Is J path independent in a layered stack, and why does it equal the energy release rate?

QUESTION

I am modelling a stack of silicon and oxide layers with a straight crack in it. All interfaces are parallel to the crack. I want to evaluate

J = ∫ (W dy − T_i ∂u_i/∂x ds)

on a path that runs through several layers, so the stiffness jumps along my path. Does J still have the same value on every path around the tip? And why should this line integral be the energy released per unit area of crack advance, when the stress at the tip is singular? I would like to see every step, including what happens at the interfaces and at the tip, and a number at the end.

ANSWER

Yes on both counts, under the premises below. The property that matters is that the material does not change along x, the direction of the crack. It may change along y, smoothly or in jumps. A homogeneous body is the case of a single layer.

1. Premises and conventions

Axes. The crack lies on y = 0 and its tip is at x = a. The cracked part is at x < a, and the crack advances towards +x. The fields do not depend on z, and all energies are per unit thickness along z.

Indices. The indices i and j run over x, y, z, and a repeated index is summed. I write ∂_j for the derivative along j. Since the fields do not depend on z, ∂_z gives zero. All normals lie in the x, y plane, so n_z = 0.

(P1) Material. Strains are infinitesimal. Each layer is elastic, with an energy density W(ε, y) and stress σ_ij = ∂W/∂ε_ij. The interfaces are planes y = const. Linearity is not required. W may include a stress-free strain of each layer, such as a thermal one, provided that it depends on y alone.

(P2) Equilibrium. There are no body forces and no inertia, so ∂_j σ_ij = 0 inside each layer.

(P3) Bonding. The displacement u_i and the traction σ_iy are continuous across each interface.

(P4) Crack faces. They are straight, lie on y = 0 and carry no traction.

(P5) Regularity. Away from the tip the fields are smooth enough for the divergence theorem in each layer. At distance r from the tip, r|σ| → 0 as r → 0, and W is integrable over the area.

The path Γ starts on the lower crack face, runs anticlockwise around the tip and ends on the upper face. Its unit normal n points away from the tip region, and T_i = σ_ij n_j is the traction on the material inside. For this sense of travel dy = n_x ds, so

J(Γ) = ∫_Γ (W n_x − T_i ∂_x u_i) ds.    (1)

2. A vector field without sources

Collect the integrand of (1) into the flux of a vector P:

P_j = W δ_xj − σ_ij ∂_x u_i,  so that  J(Γ) = ∫_Γ P_j n_j ds.    (2)

Now compute the divergence of P inside one layer. By the chain rule, the first term gives

∂_x W = σ_ij ∂_x ε_ij + (∂W/∂x)_ε,

where the last term is the derivative at fixed strain. It stands for a material that varies along x. Since σ_ij is symmetric, σ_ij ∂_x ε_ij = σ_ij ∂_j ∂_x u_i. The second term of P gives, by the product rule,

∂_j (σ_ij ∂_x u_i) = (∂_j σ_ij) ∂_x u_i + σ_ij ∂_j ∂_x u_i.

Subtract. The terms with second derivatives of u cancel:

∂_j P_j = (∂W/∂x)_ε − (∂_j σ_ij) ∂_x u_i.    (3)

By P1, W has no explicit dependence on x, so the first term is zero. By P2 the second is zero as well. Hence ∂_j P_j = 0 inside every layer. A dependence of W on y does not enter (3), because W appears only in P_x, which the divergence differentiates along x, while the y-derivative of the stress is covered by equilibrium.

3. Crossing an interface

Equation (3) holds within a layer. At an interface W can jump, so the flux of P through the interface needs a separate look. The normal there is (0, 1), and the flux density is

P_y = −σ_iy ∂_x u_i.

The term with W has dropped out, since n_x = 0. The two remaining factors are continuous:

• σ_iy is the traction on the interface, continuous by P3.
• u_i has equal values on both sides at every x of the interface. Differentiating this equality along the interface, which means along x, shows that ∂_x u_i is continuous too.

So P_y is continuous. What leaves one layer through the interface enters the next, and the interface is no source of P.

This is where the direction of the interfaces counts. On an interface with n_x ≠ 0 the jump of W would enter the flux, and the derivative ∂_x u_i would no longer be purely tangential.

4. Path independence

Take two paths Γ₁ and Γ₂, with Γ₁ inside Γ₂. Let the region between them contain no other crack tip, hole or inclusion. Its boundary consists of Γ₂, Γ₁ and two pieces of crack face.

Apply the divergence theorem to P in each layer of this region and add the results. The area integrals vanish by section 2. The two contributions from each interface cancel by section 3. On the crack faces n_x = 0 and T_i = 0, so P_j n_j = 0 there. The outward normal of the region is n on Γ₂ and −n on Γ₁. What remains is

0 = J(Γ₂) − J(Γ₁).    (4)

If two paths cross each other, compare each of them with a third path that lies inside both. Both then have the value of the third, so J is the same on every path of this kind.

The crack may lie inside a layer or on an interface. In the second case the bonded part of the plane y = 0 ahead of the tip is an interface like the others, and section 3 covers it.

The same calculation shows what a gradual change of the material along x would do. Equation (3) would leave

J(Γ₂) − J(Γ₁) = ∫ (∂W/∂x)_ε dA,

with the integral taken over the region between the paths. J would then depend on the path whenever this integral is not zero.

5. The energy release rate: the part outside a path

Let the outer boundary S of the body have prescribed tractions T̄_i on a part S_t and prescribed displacements on the rest. Neither changes as the crack grows. The potential energy is

Π(a) = ∫ W dA − ∫_{S_t} T̄_i u_i ds,

and the energy release rate is G = −dΠ/da. One tip moves, along its own plane.

Choose a path Γ that stays fixed in the body while the tip moves a little inside it. Let A be the area enclosed by Γ and the crack faces. Write u̇_i for ∂u_i/∂a at a fixed material point (x, y).

Outside Γ there is no moving singularity, so W can be differentiated under the integral:

d/da ∫_outside W dA = ∫_outside σ_ij ∂_j u̇_i dA = ∫_S T_i u̇_i ds − ∫_Γ T_i u̇_i ds.

The last step uses the divergence theorem and equilibrium. Interfaces cancel, since σ_iy and u̇_i are continuous, and the crack faces carry no traction. The minus sign arises because n on Γ points into the outside region.

On S_t the integral over S equals the rate of change of the load term in Π, and the two cancel. On the rest of S, u̇_i = 0. So

dΠ/da = d/da ∫_A W dA − ∫_Γ T_i u̇_i ds.    (5)

6. The part that contains the tip

Inside Γ the singular point moves, and differentiating W at a fixed material point would give a stronger singularity. A frame that travels with the tip avoids this. Set X = x − a, and let V_i be ∂u_i/∂a at fixed (X, y). The chain rule gives

u̇_i = V_i − ∂_x u_i.    (6)

One more premise is needed:

(P6) V_i is bounded near the tip, and the derivative of W with respect to a at fixed (X, y) has an integrable bound that holds for all a in a small interval.

A linear elastic tip field shows what P6 asks for. Let u_i be a rigid motion plus K(a) √r f_i(θ) plus smaller terms of the same smooth kind. In the travelling frame r and θ are fixed, so the derivative acts on K and on the rigid motion, and V_i stays bounded. The stress varies as 1/√r, so r|σ| → 0, as P5 demands.

Seen from the travelling frame, the area A moves with velocity −1 along X. The transport theorem for a moving region therefore gives

d/da ∫_A W dA = ∫_A (∂W/∂a)_X dA − ∫_Γ W n_x ds.    (7)

The crack faces add nothing to the boundary term, since n_x = 0 there. The frame slides parallel to the layers, so a point at fixed (X, y) keeps its material. Thus W changes through the strain alone:

(∂W/∂a)_X = σ_ij ∂_j V_i.

Cut a disk of radius ρ around the tip out of A and apply the divergence theorem to the rest. Interfaces and crack faces drop out as before:

∫_{A − disk} σ_ij ∂_j V_i dA = ∫_Γ T_i V_i ds − ∫_circle T_i V_i ds.

The circle has length 2πρ. Its integral is bounded by a constant times ρ · max|σ| · max|V|, which tends to zero with ρ by P5 and P6. The integral over the disk tends to zero too, because the integrand has an integrable bound. Therefore

d/da ∫_A W dA = ∫_Γ T_i V_i ds − ∫_Γ W n_x ds.    (8)

Insert (8) and (6) into (5):

dΠ/da = ∫_Γ [T_i V_i − W n_x − T_i (V_i − ∂_x u_i)] ds
      = −∫_Γ (W n_x − T_i ∂_x u_i) ds
      = −J.

The unknown field V_i has cancelled, and

G = −dΠ/da = J.    (9)

The singularity causes no trouble, because its motion is carried by the frame and the remaining work on a small circle vanishes.

7. A check in closed form

Take two bonded half-spaces, linear and isotropic, with shear modulus μ₁ for y > 0 and μ₂ for y < 0. The bond is missing on |x| < a. A remote shear stress σ_yz = τ acts. With ζ = x + iy, the displacement in half-space k is

u_z = (τ/μ_k) Im √(ζ² − a²),

where the root behaves as ζ at large |ζ|. The function is harmonic on each side, so equilibrium holds. On y = 0, |x| > a the root is real, so u_z = 0 on both sides. The traction μ_k ∂_y u_z = τ Re[ζ/√(ζ² − a²)] does not contain μ_k, so it is continuous. On the crack the quotient is imaginary and the traction vanishes.

J at the right tip. Use polar coordinates r, θ about x = a and let r → 0. Then u_z → (τ/μ_k) √(2ar) sin(θ/2), and on a small circle

W = τ²a/(4μ_k r),
T_z = τ √(a/(2r)) sin(θ/2),
∂_x u_z = −(τ/μ_k) √(a/(2r)) sin(θ/2).

The integrand of (1), multiplied by r, becomes

(τ²a/μ_k) [cos θ/4 + sin²(θ/2)/2] = τ²a/(4μ_k),

which does not depend on θ. Each half circle contributes π times this value:

J = (πτ²a/4)(1/μ₁ + 1/μ₂).    (10)

G from the energy. Start from the unbroken stack, regarded as the limit of a large body under fixed loads. Hold the two faces of the future crack with the traction τ that acts there, then lower this traction to zero. The response is linear, so the potential energy changes by

ΔΠ = −½ ∫ τ δ dx,  taken from x = −a to a,

where δ is the final slip between the faces. From the solution, δ = τ(1/μ₁ + 1/μ₂) √(a² − x²). The root integrates to πa²/2, and so

ΔΠ = −(πτ²a²/4)(1/μ₁ + 1/μ₂).

Increasing a moves both tips, and by symmetry each releases half of the energy. Thus G = −½ dΔΠ/da = (πτ²a/4)(1/μ₁ + 1/μ₂), in agreement with (10).

The sum stays at 1 for every height of the path, although the contributions of its sides change. The curves show these contributions to J, divided by (10), for a rectangular path around the right tip, with its ends fixed at x = a/5 and x = 2a and its top and bottom at y = ±H. In each half-space the integrand of (1) is proportional to 1/μ_k, so the curves are the same for all values of μ₁ and μ₂.

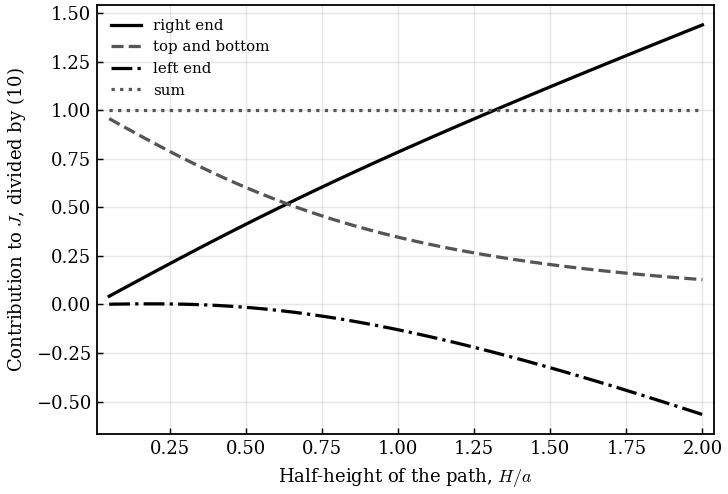

8. A number for a silicon/oxide/silicon strip

Consider a long strip made of a silicon layer, an oxide layer and a second silicon layer. Each silicon layer is 2000 nm thick and the oxide is 500 nm thick. The layers have no stress-free strain. Rigid grips are bonded to the top and bottom. They are moved apart by Δ = 5 nm along y and do not move along x. A crack parallel to the layers comes in from the left, and its tip is far from both ends of the strip.

Stiffness. Let the cubic axes of the silicon lie along x, y and z. For a strain ε_yy with all other strains zero, σ_yy = C₁₁ ε_yy. The compiled value is C₁₁ = 165.64 GPa (Oses 2018). The oxide is a model layer, isotropic, with an assumed modulus σ_yy/ε_yy = 80 GPa for the same kind of strain. Call these moduli M_k and the thicknesses h_k.

Path. Let Γ follow the outline of the strip, with its ends far enough from the tip that the fields there no longer depend on x.

• Along the grips dy = 0, and ∂_x u_i = 0 because the grips are rigid. The contribution is zero.
• At the left end each half is attached to one grip and has a free crack face. It moves with its grip without strain, so W = 0 and ∂_x u_i = 0. The contribution is zero.
• At the right end u_y depends on y alone, so ∂_x u_i = 0 and J = ∫ W dy.

At the right end equilibrium makes σ_yy = σ the same in all layers. The layer strains are σ/M_k, and the elongations σh_k/M_k add up to Δ. Hence

σ = Δ / Σ(h_k/M_k),
J = ½ σΔ = Δ² / [2 Σ(h_k/M_k)].    (11)

The values are

σ = 164 MPa,
strain in the silicon = 0.0993 %,
strain in the oxide = 0.206 %.

The right end of the path collects 0.327 J/m² in the two silicon layers together and 0.0845 J/m² in the oxide. The sum is

J = 0.411 J/m².

The energy balance gives the same result without a path. When the crack advances by da at fixed grips, the field around the tip moves along by da. A length da of stretched strip is thereby replaced by the same length of unstrained strip. The grips do no work, so G = ∫ W dy, which is (11).

Treating the whole height as silicon would give 0.460 J/m² for the same opening. The layers thus change the value of J but leave its path independence intact. The height of the crack plane does not appear in (11), so for a crack that advances in its own plane, J is the same in the oxide, in the silicon or on an interface between them.

For this model strip the energy release rate is therefore G = J = 0.411 J/m².